\section*{Latent heat along a coexistence line: the Planck equation and the Rankine--Kirchhoff law}

\subsection*{Statement}

Two phases 1 and 2 of one pure substance coexist at common temperature $T$ and pressure $P$. All quantities are molar, and $\Delta X = X_2 - X_1$. The isobaric expansivity of phase $i$ is $\alpha_i = V_i^{-1}(\partial V_i/\partial T)_P$, so that $\Delta(V\alpha) = V_2\alpha_2 - V_1\alpha_1$. The latent heat $L$ is the value of $\Delta H$ on the coexistence line. The Gibbs energies $G_i(T,P)$ are twice continuously differentiable near the line, and $\Delta V \neq 0$ on it.

\textbf{Planck equation.} Along the line,
\begin{equation}
\frac{dL}{dT} = \Delta C_P + \frac{L}{T} - L\,\frac{\Delta(V\alpha)}{\Delta V}.
\label{planck}
\end{equation}

\textbf{Rankine--Kirchhoff law.} Let phase 2 be an ideal gas and let the volume of the condensed phase 1 be set to zero. Then $dL/dT = \Delta C_P$. If $\Delta C_P$ is also constant, and the line passes through $(T_0,P_0)$ with latent heat $L_0$, then
\begin{equation}
\ln\frac{P}{P^*} = A - \frac{B}{T} + \frac{\Delta C_P}{R}\ln\frac{T}{T^*},
\qquad
B = \frac{L_0 - \Delta C_P T_0}{R},
\label{rk}
\end{equation}
where $R$ is the gas constant, $P^*$ and $T^*$ are freely chosen units of pressure and temperature, and
\begin{equation}
A = \ln\frac{P_0}{P^*} + \frac{B}{T_0} - \frac{\Delta C_P}{R}\ln\frac{T_0}{T^*}.
\label{aconst}
\end{equation}

The proofs follow as a chain of problems. The chain ends with the melting enthalpy of a model semiconductor whose melt is denser than its crystal.

\subsection*{Problem 1: slope of the line}

Show that $L = T\Delta S$ on the coexistence line and that
\begin{equation}
\frac{dP}{dT} = \frac{L}{T\,\Delta V}.
\label{clap}
\end{equation}

\textbf{Solution.} Equilibrium between the phases of a pure substance requires equal chemical potentials, hence
\begin{equation}
\Delta G(T,P) = 0.
\label{eq}
\end{equation}
Since $\Delta G = \Delta H - T\Delta S$, this gives $L = \Delta H = T\Delta S$.

The derivative of $\Delta G$ with respect to $P$ is $\Delta V$, which is nonzero. By the implicit function theorem, \eqref{eq} therefore defines a differentiable function $P(T)$. Differentiating \eqref{eq} along this function, with $dG_i = -S_i\,dT + V_i\,dP$, gives
\begin{equation}
-\Delta S + \Delta V\,\frac{dP}{dT} = 0 .
\end{equation}
Inserting $\Delta S = L/T$ yields \eqref{clap}, the Clapeyron equation.

\subsection*{Problem 2: the Planck equation}

Prove \eqref{planck}. Show also that, where $L \neq 0$, the latent heat changes with the coexistence pressure as
\begin{equation}
\frac{dL}{dP} = \frac{T\Delta V}{L}\,\Delta C_P + \Delta V - T\,\Delta(V\alpha).
\label{dldp}
\end{equation}

\textbf{Solution.} On the line $L(T) = \Delta H(T,P(T))$, so the chain rule gives
\begin{equation}
\frac{dL}{dT} = \Delta C_P + \left(\frac{\partial \Delta H}{\partial P}\right)_T \frac{dP}{dT}.
\label{chain}
\end{equation}
For each phase $dH = T\,dS + V\,dP$. With the Maxwell relation $(\partial S/\partial P)_T = -(\partial V/\partial T)_P = -V\alpha$, it follows that
\begin{equation}
\left(\frac{\partial H}{\partial P}\right)_T = V - T V\alpha .
\label{hp}
\end{equation}
Taking the difference of the two phases and inserting \eqref{clap},
\begin{equation}
\frac{dL}{dT} = \Delta C_P + \bigl[\Delta V - T\Delta(V\alpha)\bigr]\frac{L}{T\Delta V},
\label{planck2}
\end{equation}
which is \eqref{planck} after multiplying out. Where $L \neq 0$, the slope \eqref{clap} is nonzero, and dividing \eqref{planck2} by it gives \eqref{dldp}.

The compressibilities do not appear in \eqref{planck}, because the pressure derivative of $H$ in \eqref{hp} contains $V$ and its temperature derivative but no pressure derivative of $V$.

\subsection*{Problem 3: ideal vapour}

Phase 2 is an ideal gas. Phase 1 is condensed, with volume $V_c$ and expansivity $\alpha_c$. Show that
\begin{equation}
\frac{dL}{dT} = \Delta C_P - \frac{L\,V_c\,(1 - T\alpha_c)}{T\,\Delta V},
\label{resid}
\end{equation}
and that setting $V_c = 0$ for all $T$ and $P$ leaves $dL/dT = \Delta C_P$.

\textbf{Solution.} The gas has $V_2 = RT/P$ and $V_2\alpha_2 = R/P$. Therefore
\begin{equation}
\Delta V = \frac{RT}{P} - V_c, \qquad T\,\Delta(V\alpha) = \frac{RT}{P} - T V_c\alpha_c ,
\end{equation}
and the bracket in \eqref{planck2} is
\begin{equation}
\Delta V - T\,\Delta(V\alpha) = -V_c\,(1 - T\alpha_c).
\end{equation}
This proves \eqref{resid}. The gas volume has dropped out of the bracket: the enthalpy of an ideal gas does not depend on pressure, so the last two terms of \eqref{planck} cancel except for the contribution of the condensed phase. With $V_c = 0$ the cancellation is complete.

In the same limit $\Delta V = RT/P$, and \eqref{clap} becomes
\begin{equation}
\frac{d\ln P}{dT} = \frac{L}{RT^2}.
\label{cc}
\end{equation}
Moreover, $(\partial C_P/\partial P)_T = -T(\partial^2 V/\partial T^2)_P$ vanishes for both phases, because $RT/P$ is linear in $T$ and $V_c$ is zero. Hence $\Delta C_P$ depends on temperature alone, and taking it as constant is a premise about its temperature dependence.

\subsection*{Problem 4: the vapour-pressure law}

Under the premises of Problem 3 with $V_c = 0$ and constant $\Delta C_P$, derive \eqref{rk}. Compare the result with the pressure $P_c$ obtained from the constant latent heat $L_0$. Then evaluate both for a model metal melt in an evaporation source, with assumed reference point $T_0 = 1500\ \mathrm{K}$, $P_0 = 1\ \mathrm{Pa}$, assumed $L_0 = 300\ \mathrm{kJ\,mol^{-1}}$ and assumed $\Delta C_P = -10\ \mathrm{J\,mol^{-1}\,K^{-1}}$, at $T = 2000\ \mathrm{K}$.

\textbf{Solution.} Integration of $dL/dT = \Delta C_P$ from $T_0$ gives
\begin{equation}
L(T) = L_0 + \Delta C_P (T - T_0) = RB + \Delta C_P T .
\label{linear}
\end{equation}
Thus $RB$ is the latent heat extrapolated linearly to $T = 0$, not the latent heat at $T_0$. Inserting \eqref{linear} into \eqref{cc},
\begin{equation}
\frac{d\ln P}{dT} = \frac{B}{T^2} + \frac{\Delta C_P}{R\,T},
\end{equation}
and integrating from $T_0$ to $T$,
\begin{equation}
\ln\frac{P}{P_0} = B\left(\frac{1}{T_0} - \frac{1}{T}\right) + \frac{\Delta C_P}{R}\ln\frac{T}{T_0}.
\label{ratio}
\end{equation}
Collecting the constants in $A$ gives \eqref{rk} with \eqref{aconst}.

For constant latent heat, $\ln(P_c/P_0) = (L_0/R)(1/T_0 - 1/T)$. Subtracting this from \eqref{ratio} leaves
\begin{equation}
\ln\frac{P}{P_c} = \frac{\Delta C_P}{R}\left(\ln\frac{T}{T_0} + \frac{T_0}{T} - 1\right).
\label{compare}
\end{equation}
The bracket is $y - 1 - \ln y$ with $y = T_0/T$, which is positive for every positive $y \neq 1$. A negative $\Delta C_P$ therefore lowers the pressure relative to $P_c$ on both sides of $T_0$.

For the model melt, with $P^* = 1\ \mathrm{Pa}$ and $T^* = 1\ \mathrm{K}$, the constants are $A = 34.05$ and $B = 3.789 \times 10^{4}\ \mathrm{K}$. The law gives $P = 391\ \mathrm{Pa}$, and the constant latent heat gives $P_c = 409\ \mathrm{Pa}$. The order of the two values agrees with \eqref{compare}.

\subsection*{Problem 5: integration along a melting line}

Phase 1 is now a crystal and phase 2 its melt. Both volumes are independent of pressure and linear in temperature, and $\Delta C_P = c$ is constant. Write
\begin{equation}
\Delta V = w(T) = v + e\,(T - T_0), \qquad \Delta(V\alpha) = e ,
\label{vol}
\end{equation}
with constants $v$ and $e$, and let $w \neq 0$ on the interval considered. The line passes through $(T_0,P_0)$ with melting enthalpy $L_0$. Show that
\begin{equation}
L(T) = \frac{T\,J(T)}{w(T)}, \qquad
J(T) = \frac{L_0 v}{T_0} + c\left[(v - eT_0)\ln\frac{T}{T_0} + e\,(T - T_0)\right],
\label{lmelt}
\end{equation}
and find the pressure on the line.

\textbf{Solution.} Substituting $L = T\Delta S$ into \eqref{planck} removes the term $L/T$ and leaves
\begin{equation}
\frac{d\Delta S}{dT} = \frac{c}{T} - \Delta S\,\frac{e}{w}.
\end{equation}
Because $dw/dT = e$, multiplication by $w$ turns this into a total derivative:
\begin{equation}
\frac{d}{dT}\bigl(w\,\Delta S\bigr) = \frac{c\,w}{T} = c\left(\frac{v - eT_0}{T} + e\right).
\label{total}
\end{equation}
At $T_0$ the product $w\Delta S$ equals $vL_0/T_0$. Integration from $T_0$ gives $w\Delta S = J$, and $L = T\Delta S$ gives \eqref{lmelt}.

For the pressure, note that $(\partial\Delta G/\partial P)_T = w(T)$ does not depend on $P$. Hence $\Delta G(T,P) = g(T) + (P - P_0)\,w(T)$, where $g$ is the Gibbs energy difference at $P_0$:
\begin{equation}
g(T) = L_0 + c\,(T - T_0) - T\left(\frac{L_0}{T_0} + c\ln\frac{T}{T_0}\right).
\end{equation}
The condition $\Delta G = 0$ then gives
\begin{equation}
P - P_0 = -\frac{g(T)}{w(T)}.
\label{pmelt}
\end{equation}

\subsection*{Problem 6: melting enthalpy when the melt is denser}

A model elemental semiconductor satisfies the premises of Problem 5. Its assumed parameters are $T_0 = 1700\ \mathrm{K}$, $L_0 = 50\ \mathrm{kJ\,mol^{-1}}$, $c = 2\ \mathrm{J\,mol^{-1}\,K^{-1}}$, $v = -1\ \mathrm{cm^3\,mol^{-1}}$ and $e = 0.001\ \mathrm{cm^3\,mol^{-1}\,K^{-1}}$. Find the slope of the melting line and the rate of change of the melting enthalpy at $T_0$. Then find the pressure and the melting enthalpy at the point of the line where $T = 1650\ \mathrm{K}$.

\textbf{Solution.} At $T_0$, equation \eqref{clap} gives
\begin{equation}
\frac{dP}{dT} = \frac{L_0}{T_0 v} = -29.4\ \mathrm{MPa\,K^{-1}} .
\end{equation}
The slope is negative because the substance contracts on melting. The three terms of \eqref{planck}, in $\mathrm{J\,mol^{-1}\,K^{-1}}$, are
\begin{equation}
c = 2, \qquad \frac{L_0}{T_0} = 29.4, \qquad -\frac{L_0 e}{v} = 50.0 .
\end{equation}
Their sum is $dL/dT = 81.4\ \mathrm{J\,mol^{-1}\,K^{-1}}$. For an ideal vapour and $V_c = 0$ the last two terms cancel; here they have the same sign, since $e$ and $v$ have opposite signs. Equation \eqref{dldp} expresses the same change per unit pressure:
\begin{equation}
\frac{dL}{dP} = -2.77\ \mathrm{kJ\,mol^{-1}\,GPa^{-1}} .
\end{equation}

At $T = 1650\ \mathrm{K}$ the volume change is $w = -1.05\ \mathrm{cm^3\,mol^{-1}}$. Equations \eqref{pmelt} and \eqref{lmelt} give
\begin{equation}
P - P_0 = 1.40\ \mathrm{GPa}, \qquad L = 46.1\ \mathrm{kJ\,mol^{-1}} .
\end{equation}

The melting enthalpy falls steadily between the two points as the pressure rises. To see this, note that $w < 0$ throughout the interval, so $J$ decreases with $T$ by \eqref{total}. Since $J$ is already negative at the lower temperature, it is negative on the whole interval, and $L = TJ/w$ is positive there. All three terms of \eqref{planck} are then positive, so $L$ increases with $T$, while \eqref{clap} makes $P$ decrease with $T$.

Using $dL/dT = \Delta C_P$ on this melting line would give $L = 49.9\ \mathrm{kJ\,mol^{-1}}$ at the lower temperature, which is larger than the value from the full Planck equation. The difference comes from the volume terms, which the ideal-vapour premises remove and the melting line retains.

Temperature $T$ along the melting line runs from $1650\ \mathrm{K}$ to $T_0 = 1700\ \mathrm{K}$ in the figure, which shows $L$ from \eqref{lmelt} and from $dL/dT = \Delta C_P$, with $L_0 = 50\ \mathrm{kJ\,mol^{-1}}$, $c = 2\ \mathrm{J\,mol^{-1}\,K^{-1}}$, $v = -1\ \mathrm{cm^3\,mol^{-1}}$ and $e = 0.001\ \mathrm{cm^3\,mol^{-1}\,K^{-1}}$ held fixed. The two curves meet at $T_0$ and separate towards lower temperature, where the full Planck equation gives a much steeper fall of the melting enthalpy.

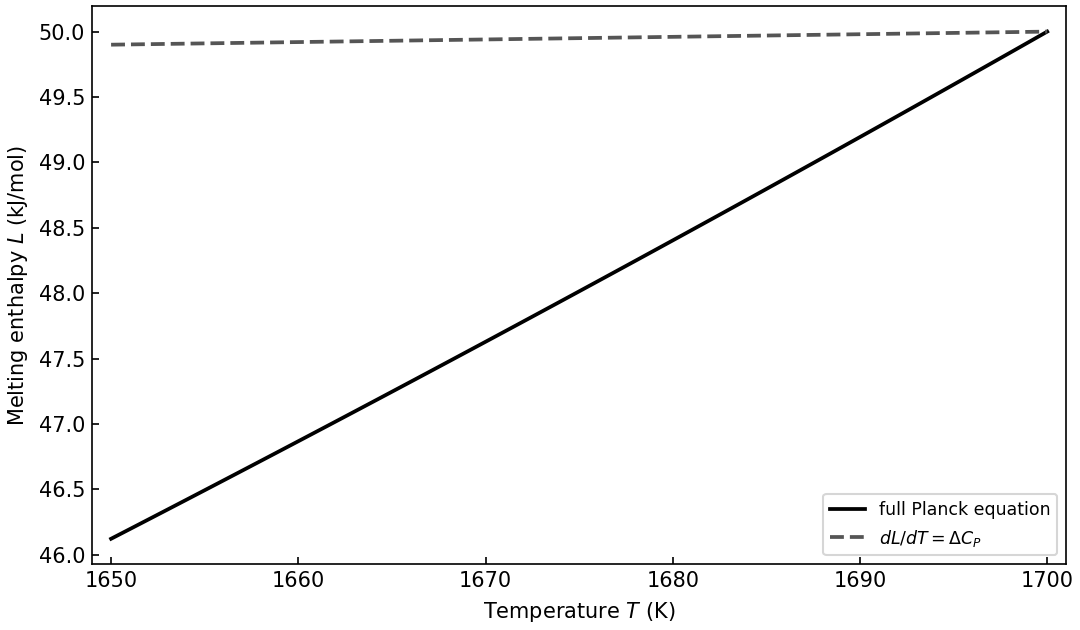

